\section*{Hall--Bardeen--Blatt amplitude for phonon-assisted absorption}

\subsection*{Statement}

A photon of energy $\hbar\omega$ lifts an electron from the valence state $v\mathbf k$ to the conduction state $c,\mathbf k+\mathbf q$, while a phonon of branch $\nu$ and energy $E_p$ is emitted ($\eta=+1$) or absorbed ($\eta=-1$). The absorptive part of the dielectric function is
\begin{equation}
\operatorname{Im}\varepsilon(\omega)=\frac{\pi e^2}{\varepsilon_0\mathcal V N\omega^2}
\sum_{cv\mathbf k\mathbf q\nu\eta}|S_1+S_2|^2\Big(n+\frac{1+\eta}{2}\Big)\,
\delta\big(E_{c,\mathbf k+\mathbf q}-E_{v\mathbf k}-\hbar\omega+\eta E_p\big),
\label{main}
\end{equation}
with the two path amplitudes
\begin{equation}
S_1=\sum_m\frac{g_{cm}(\mathbf k,\mathbf q)\,v_{mv}(\mathbf k)}{E_{m\mathbf k}-E_{v\mathbf k}-\hbar\omega},
\qquad
S_2=\sum_m\frac{v_{cm}(\mathbf k+\mathbf q)\,g_{mv}(\mathbf k,\mathbf q)}{E_{m,\mathbf k+\mathbf q}-E_{v\mathbf k}+\eta E_p}.
\label{paths}
\end{equation}
For empty $m$, the light acts first in $S_1$ and the phonon first in $S_2$. The sums run over all bands $m$, occupied or empty. If one intermediate state at the direct gap $E_{\rm dir}$ dominates $S_1$, and $S_2$ is dropped, then
\begin{equation}
|S_1+S_2|^2\to\frac{|g\,v|^2}{(E_{\rm dir}-\hbar\omega)^2}.
\label{single}
\end{equation}

\subsection*{Conventions and common premises}

Electrons are independent, valence bands are full and conduction bands empty. Band labels include spin. The crystal has volume $\mathcal V$ and $N$ cells, and $n$ is the mean thermal phonon number. The coupling is linear in the displacements:
\begin{equation}
H_{ep}=\frac{1}{\sqrt N}\sum_{mn\mathbf k\mathbf q\nu}g_{mn}(\mathbf k,\mathbf q)\,
c^\dagger_{m,\mathbf k+\mathbf q}c_{n\mathbf k}\,(b_{\mathbf q\nu}+b^\dagger_{-\mathbf q\nu}).
\label{hep}
\end{equation}
Phonons at $\mathbf q$ and $-\mathbf q$ have equal energy and occupation. The displacement potential commutes with position, so the velocity operator has no phonon part.

The uniform vector potential is $A_0\cos\omega t$, the electron charge is $-e$, and $v$ is the velocity component along the field. The part of the light coupling that absorbs a photon is $U e^{-i\omega t}$ with $U=(eA_0/2)v$. The gap exceeds $E_p$, the photon energy lies below the direct gap, and no denominator in (\ref{paths}) vanishes.

\subsection*{First derivation: second-order time-dependent perturbation}

Let $G=H_{ep}$, and let $i$ and $f$ be the initial and final states of electron and phonons. $U$ conserves $\mathbf k$, and $G$ alone cannot supply the gap energy, so the transition starts at second order. With $\omega_{ab}=(E_a-E_b)/\hbar$,
\begin{equation}
a_f(t)=\Big(\frac{-i}{\hbar}\Big)^2\sum_m\int_{-\infty}^{t}\!dt_1\int_{-\infty}^{t_1}\!dt_2
\Big[G_{fm}U_{mi}e^{i\omega_{fm}t_1+i(\omega_{mi}-\omega)t_2}
+U_{fm}G_{mi}e^{i(\omega_{fm}-\omega)t_1+i\omega_{mi}t_2}\Big].
\end{equation}
Both couplings are switched on slowly, which removes the lower limit. The inner integrals then give $1/[i(\omega_{mi}-\omega)]$ and $1/(i\omega_{mi})$. What remains is a first-order amplitude with the effective matrix element
\begin{equation}
M=-\sum_m\left[\frac{G_{fm}U_{mi}}{E_m-E_i-\hbar\omega}+\frac{U_{fm}G_{mi}}{E_m-E_i}\right].
\label{meff}
\end{equation}
In the first term the phonon number is still unchanged, so $E_m-E_i=E_{m\mathbf k}-E_{v\mathbf k}$. In the second it has changed, so $E_m-E_i=E_{m,\mathbf k+\mathbf q}-E_{v\mathbf k}+\eta E_p$. The phonon matrix element squared is the phonon number plus $(1+\eta)/2$. It is linear in that number, so its thermal average contains $n$. Hence
\begin{equation}
|M|^2=\frac{e^2A_0^2}{4N}\,|S_1+S_2|^2\Big(n+\frac{1+\eta}{2}\Big).
\label{msq}
\end{equation}

\textit{Occupied intermediate states.} If $m$ is a filled state other than $v\mathbf k$, the electron cannot enter it first. The allowed sequence empties $m$ into $c$ and then refills $m$ from $v$. On the filled valence bands $|F\rangle$,
\begin{equation}
c_m^\dagger c_v\,c_c^\dagger c_m|F\rangle=-\,c_c^\dagger c_v|F\rangle .
\end{equation}
For a term of $S_2$ the denominator becomes, by energy conservation,
\begin{equation}
E_{c,\mathbf k+\mathbf q}-E_{m,\mathbf k+\mathbf q}-\hbar\omega=-(E_{m,\mathbf k+\mathbf q}-E_{v\mathbf k}+\eta E_p).
\end{equation}
The two signs cancel and the term in (\ref{paths}) stands. For a term of $S_1$ the denominator becomes $E_{c,\mathbf k+\mathbf q}-E_{m\mathbf k}+\eta E_p=-(E_{m\mathbf k}-E_{v\mathbf k}-\hbar\omega)$, with the same outcome. For the diagonal velocities, the total velocity before and after the phonon step differs by $v_{cc}-v_{vv}$. This gives $g_{cv}(v_{cc}-v_{vv})/\hbar\omega$, which equals the $m=v$ term of $S_1$ plus the $m=c$ term of $S_2$.

\textit{Rate and dielectric function.} The golden rule gives the rate $(2\pi/\hbar)|M|^2\delta(\dots)$ for each final state. Each event takes $\hbar\omega$ from the field, whose mean absorbed power density is $\tfrac12\varepsilon_0\omega\operatorname{Im}\varepsilon\,(\omega A_0)^2$. Therefore
\begin{equation}
\operatorname{Im}\varepsilon=\frac{2\hbar}{\varepsilon_0\omega^2A_0^2\mathcal V}\sum\frac{2\pi}{\hbar}|M|^2\,\delta(\dots),
\label{power}
\end{equation}
and (\ref{msq}) turns this into (\ref{main}). Paths to the same final state add before squaring; different final states add after it.

\subsection*{Second derivation: canonical transformation}

Here the phonon coupling is removed from the Hamiltonian before the light acts. Let $H_0$ contain the free electrons and phonons, and choose an anti-Hermitian $T$ of first order in $g$ with
\begin{equation}
[T,H_0]=-H_{ep}.
\label{tdef}
\end{equation}
Then $e^{T}(H_0+H_{ep})e^{-T}=H_0+O(g^2)$. An operator $X$ that raises the energy by $\epsilon$ obeys $[X,H_0]=-\epsilon X$. The phonon-absorbing and phonon-emitting parts of each term of (\ref{hep}) are such operators, so $T$ follows by dividing each part by its own $\epsilon$:
\begin{equation}
T_{mn}(\mathbf k,\mathbf q)=\frac{g_{mn}(\mathbf k,\mathbf q)}{E_{m,\mathbf k+\mathbf q}-E_{n\mathbf k}+\eta E_p}.
\end{equation}
The factor $1/\sqrt N$ and the phonon operator are carried along unchanged.

The velocity becomes $e^{T}ve^{-T}=v+[T,v]+O(g^2)$. Since $v$ contains no phonon operator, $[T,v]$ is a one-electron operator times one phonon operator. Its element from $v\mathbf k$ to $c,\mathbf k+\mathbf q$ is
\begin{equation}
[T,v]_{cv}=\sum_m\left[\frac{g_{cm}(\mathbf k,\mathbf q)\,v_{mv}(\mathbf k)}{E_{c,\mathbf k+\mathbf q}-E_{m\mathbf k}+\eta E_p}
-\frac{v_{cm}(\mathbf k+\mathbf q)\,g_{mv}(\mathbf k,\mathbf q)}{E_{m,\mathbf k+\mathbf q}-E_{v\mathbf k}+\eta E_p}\right].
\label{comm}
\end{equation}
Light now acts in first order, and the golden rule imposes $E_{c,\mathbf k+\mathbf q}+\eta E_p=E_{v\mathbf k}+\hbar\omega$. The first denominator becomes $-(E_{m\mathbf k}-E_{v\mathbf k}-\hbar\omega)$, so that
\begin{equation}
[T,v]_{cv}=-(S_1+S_2).
\end{equation}
Multiplication by $eA_0/(2\sqrt N)$ and by the phonon matrix element gives (\ref{msq}), and the power balance (\ref{power}) gives (\ref{main}). The occupation of $m$ has not entered, because the commutator of two one-electron operators is again a one-electron operator.

\subsection*{Interference and the $\Gamma$--L case of Ge}

With $S_2/S_1=\rho e^{i\varphi}$ the strength is
\begin{equation}
|S_1+S_2|^2=|S_1|^2\,(1+\rho^2+2\rho\cos\varphi).
\label{interf}
\end{equation}
Take Ge with a fundamental gap $E_{\rm ind}$ of 0.66 eV (compiled value, Wing 2021), assigned to $\Gamma$--L, and a direct gap of 0.8 eV (compiled value, Waroquiers 2013). The conduction state at $\Gamma$ then lies 0.14 eV above the one at L. The rest is a model: an LA branch couples these two states, with an assumed phonon energy of 30 meV.

At the threshold $\hbar\omega=E_{\rm ind}+\eta E_p$ the detuning in (\ref{single}) is
\begin{equation}
E_{\rm dir}-\hbar\omega=E_{\rm dir}-E_{\rm ind}-\eta E_p .
\end{equation}
It is 0.110 eV for emission and 0.170 eV for absorption of the phonon. For equal $|gv|$, the factor (\ref{single}) is 2.39 times larger at the emission threshold. At 300 K the thermal factors $n+1$ and $n$ have the ratio 3.19, so the combined weight is 7.62 times larger.

In the competing path the light first creates a hole at L, and the phonon then scatters it to $\Gamma$. Let the valence state at L lie an assumed $W$ of 1.4 eV below the valence top at $\Gamma$. The $S_2$ denominator for emission is $-(W-E_p)$, opposite in sign to that of $S_1$. For numerators $gv$ of equal size,
\begin{equation}
\rho=\frac{E_{\rm dir}-E_{\rm ind}-E_p}{W-E_p},
\end{equation}
which is 0.0803. Numerators of equal sign interfere destructively and multiply $|S_1|^2$ by 0.846; numerators of opposite sign multiply it by 1.17. A second model branch with the same phonon energy and numerator, but with the hole path alone, would have a strength smaller than that of the pure $\Gamma$ path by a factor of 155. 

The two curves move apart, one above and one below the value 1 of the pure $\Gamma$ path, as the valence state at L comes closer to the valence top. They show $|S_1+S_2|^2/|S_1|^2$ at the emission threshold against $W$, for numerators of equal size, with $E_{\rm ind}=0.66$ eV, $E_{\rm dir}=0.8$ eV and $E_p=30$ meV held fixed.

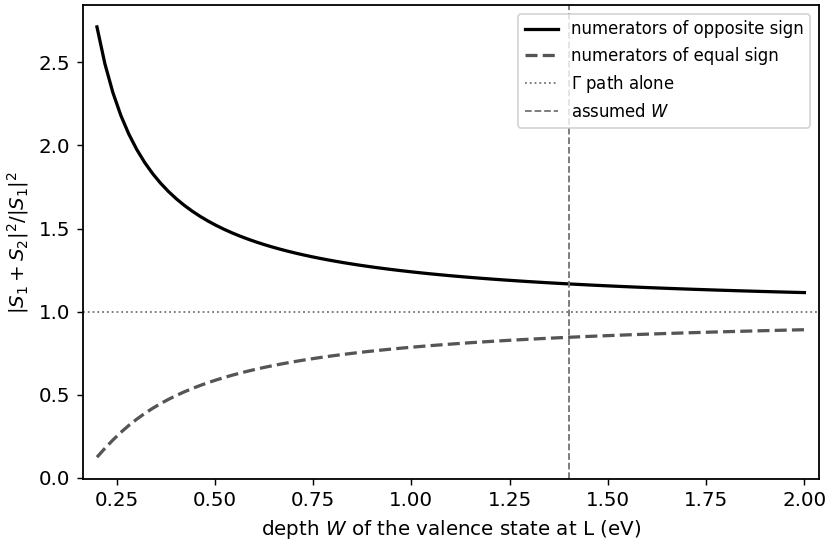

\subsection*{What each route assumes}

Both routes use the common premises above, lowest order in $g$ and in $A_0$, and undamped intermediate states.

\begin{itemize}
\item The first route treats light and phonons as perturbations on the same footing. It requires slow switching and nonzero denominators in (\ref{paths}), and it needs the exchange argument for filled intermediate states.
\item The second route requires that (\ref{tdef}) can be solved, so $\epsilon\neq0$ for every coupled pair of levels of the finite crystal. The initial state is the filled valence band with thermal phonons in the transformed frame, and level shifts of order $g^2$ are dropped. Energy conservation is needed to bring (\ref{comm}) to the form (\ref{paths}).
\end{itemize}

The single-state form (\ref{single}) further assumes that the numerator and the direct energy difference keep their values at $\Gamma$ for all $\mathbf k$ that contribute.